Thiele Modulus and Step Coverage of a Blind Cylindrical Hole

Polysilicon grows on the walls of a hole of diameter d and depth L, closed at its lower end, by the net reaction SiH4 → Si + 2 H2. The axial coordinate z runs from the mouth, z = 0, to the closed end, z = L. The aspect ratio is a = L/d. Step coverage C means the ratio of film thickness on the side wall at z = L to that on the side wall at z = 0.

Premises

1. Molecules inside the hole collide with the walls and not with each other (Knudsen regime), and no reaction takes place in the gas.
2. A SiH4 molecule that strikes the surface reacts with probability s, which is the same everywhere and independent of the flux. This makes the deposition first order. Each reacting molecule adds one silicon atom to the film.
3. A molecule that does not react leaves the wall in a random direction distributed by the cosine law.
4. The reaction probability is small, s ≪ 1, and the hole is long, a ≫ 1. The flux onto the wall is treated as linear in z over one flight, and the axial current is computed as in a tube without ends.
5. The temperature is uniform, the transport is steady, and the film is thin compared with d, so that the shape of the hole stays fixed.
6. The end face receives the same flux per unit area as the side wall next to it.

Let Γ(z) be the number of SiH4 molecules striking unit wall area per unit time, and let Ω be the film volume per silicon atom. By premise 2 the growth rate is

G(z) = Ω s Γ(z).

Since Ω and s are constants, thickness ratios are ratios of Γ.

Step 1. The axial length of one flight

Let α be the angle between the flight direction and the +z axis, and let ψ be the angle between the projection of the flight on the cross-section and the inward wall normal. The ranges are 0 < α < π and −π/2 < ψ < π/2. The cosine of the angle to the normal is sin α cos ψ, and the element of solid angle is sin α dα dψ. The cosine law therefore gives the probability

dP = (1/π) sin²α cos ψ dα dψ,

whose integral over both ranges is (1/π)(π/2)(2) = 1.

In projection the flight is a chord of a circle of diameter d, drawn at angle ψ to the diameter through its starting point. The chord has length d cos ψ. The full path is longer by the factor 1/sin α, and its axial component is

Δ = d cos ψ cos α / sin α.

Replacing α by π − α reverses the sign of Δ and leaves dP unchanged, so ⟨Δ⟩ = 0. The mean square is

⟨Δ²⟩ = (d²/π) ∫ cos³ψ dψ ∫ cos²α dα = (d²/π)(4/3)(π/2) = 2d²/3.

Step 2. The axial current

The wall emits (1 − s)Γ molecules per unit area and time, which is Γ to leading order in s. A ring of width dξ thus emits π d Γ dξ molecules per unit time.

Consider flights with a given Δ > 0. They cross the plane at z in the +z direction if they start at z − ξ with 0 < ξ < Δ. With Γ linear over the flight, their contribution is proportional to

∫₀^Δ [Γ(z) − ξ Γ′(z)] dξ = Γ(z) Δ − Γ′(z) Δ²/2.

Flights with Δ < 0 start beyond the plane and cross it in the −z direction. Counting them as negative gives −Γ|Δ| − Γ′Δ²/2, which is the same expression because |Δ| = −Δ. Averaging over all directions with ⟨Δ⟩ = 0 gives the net current through the cross-section, in molecules per unit time:

N(z) = −π d Γ′(z) ⟨Δ²⟩/2 = −(π d³/3) Γ′(z).

This agrees with the Knudsen diffusion coefficient D = v d/3, where v is the mean molecular speed. Inserting Γ = n v/4, with n the number density, turns N into −(π d²/4) D dn/dz.

Step 3. The balance on a slice

In steady state the current lost between z and z + dz equals the consumption on the wall of that slice, which has area π d dz:

dN/dz = −π d s Γ.

Inserting N gives

(π d³/3) Γ″ = π d s Γ, hence Γ″ = (3s/d²) Γ.

Define x = z/L and g(x) = Γ(z)/Γ(0). Each derivative with respect to z contributes a factor 1/L, so

d²g/dx² = φ² g, with φ = (L/d) √(3s) = a √(3s).

The number φ is the Thiele modulus of the hole. Its square is the ratio of π d L s Γ(0), the consumption if the whole side wall received the mouth flux, to π d³ Γ(0)/(3L), the current driven by a linear fall of Γ from Γ(0) to zero over the depth.

Step 4. The boundary conditions

At the mouth, g(0) = 1 by definition. At the closed end, the arriving current is consumed on the end face of area π d²/4:

−(π d³/3) Γ′(L) = (π d²/4) s Γ(L).

Division by π d³/3 and multiplication by L give −g′(1) = (3sL/4d) g(1). Since φ = (L/d)√(3s), this can be written

−g′(1) = β φ g(1), with β = √(3s)/4 = φ/(4a).

Step 5. The solution

The general solution of the differential equation is

g(x) = A cosh[φ(1 − x)] + B sinh[φ(1 − x)].

At x = 1 it has g(1) = A and g′(1) = −φB, so the end condition requires B = βA. The condition g(0) = 1 then fixes A = 1/(cosh φ + β sinh φ). Because C = g(1) = A, the coverage including uptake on the end face is

C_β = 1/(cosh φ + β sinh φ).

For a fixed φ, β = φ/(4a) tends to zero as the aspect ratio grows. Neglecting uptake on the end face means setting β = 0, which gives

G(z)/G(0) = cosh[φ(1 − z/L)] / cosh φ,

C = 1/cosh φ, with φ = (L/d) √(3s).

The ratio of the two coverages is C/C_β = 1 + β tanh φ. Since tanh φ < 1, neglecting the end face raises the calculated coverage by a fraction smaller than β.

Step 6. Check by total consumption

With β = 0 the current entering the mouth is

N(0) = −(π d³/3) Γ′(0) = (π d³/3L) Γ(0) φ tanh φ.

The consumption on the entire side wall is

π d L s Γ(0) ∫₀¹ g dx = π d L s Γ(0) (tanh φ)/φ.

The two are equal because φ² = 3sL²/d². The factor (tanh φ)/φ is also the mean growth rate on the side wall divided by the rate at the mouth.

Consequences

The molecular speed does not appear in φ. At fixed s, coverage depends on the geometry through L/d and is independent of pressure within the premises.

For small φ, 1/cosh φ = 1 − φ²/2 + O(φ⁴). The loss of coverage is then

1 − C ≈ (3/2) s (L/d)²,

so doubling the aspect ratio at fixed s multiplies this leading term by four.

Solving C = 1/cosh φ for s gives the largest reaction probability compatible with a required coverage C:

s_max = [arcosh(1/C)]² / (3a²).

Numerical illustration: polysilicon in a DRAM capacitor hole

Take a hole of aspect ratio 40 and diameter 100 nm, hence depth 4000 nm, exposed to pure SiH4 at 900 K and 50 Pa. The model uses an assumed reaction probability s = 10⁻⁴ and an assumed hard-sphere collision diameter σ = 0.5 nm.

For a gas of hard spheres at pressure p and temperature T, the mean free path is λ = kT/(√2 π σ² p), where k is the Boltzmann constant. Here λ = 2.24 × 10⁵ nm, more than ten times the depth of the hole, which supports premise 1 for the gas at the mouth.

The Thiele modulus is

φ = a √(3s) = 0.693.

The growth rate relative to the mouth is 0.849 at half depth, and the step coverage is

C = 1/cosh φ = 0.8002.

For the end face, β = 0.00433. Including its uptake gives C_β = 0.7981, a reduction of less than one percent of C.

If the same hole must reach a coverage of 0.95, the reaction probability may not exceed

s_max = 2.17 × 10⁻⁵.

The assumed s is above this limit. In this model the requirement is met by lowering s to s_max or, at the assumed s, by reducing the aspect ratio to arcosh(1/C)/√(3s) = 18.7.

The aspect ratio a is varied in the figure, which shows C = 1/cosh φ, without uptake on the end face, for the assumed s = 10⁻⁴ and for reaction probabilities ten times smaller and ten times larger. Coverage falls with a on every curve, and at the assumed s it drops below the required 0.95 at a = 18.7. With the smaller s this happens only at a = 59.0, while with the larger s the coverage is too low over the whole range shown.

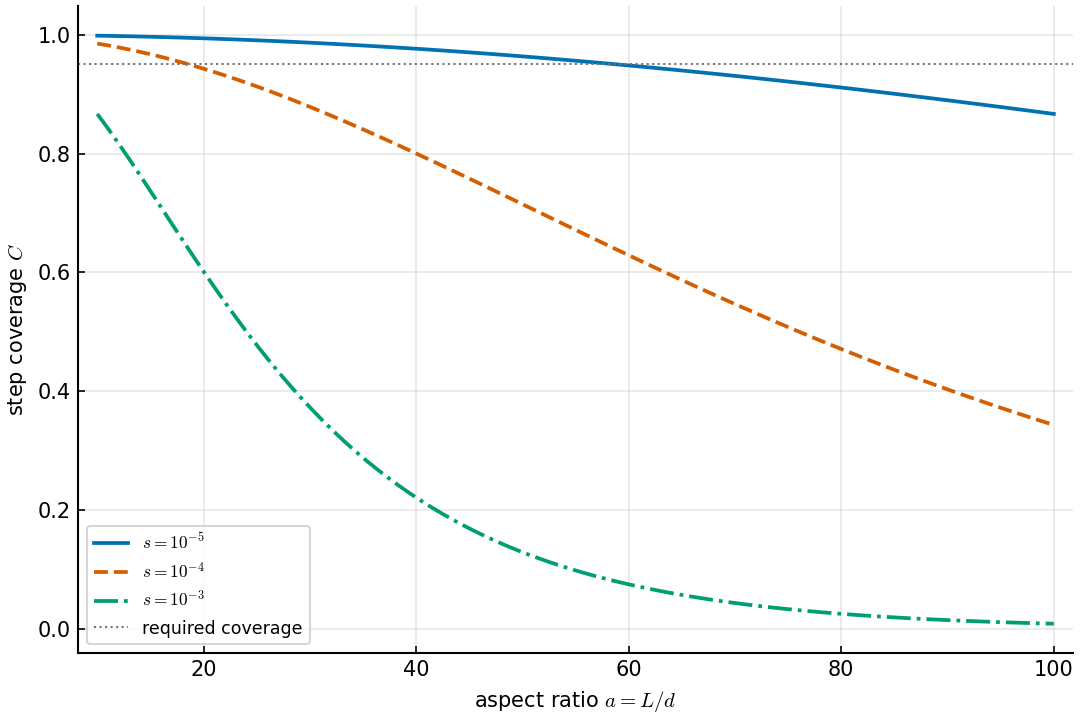

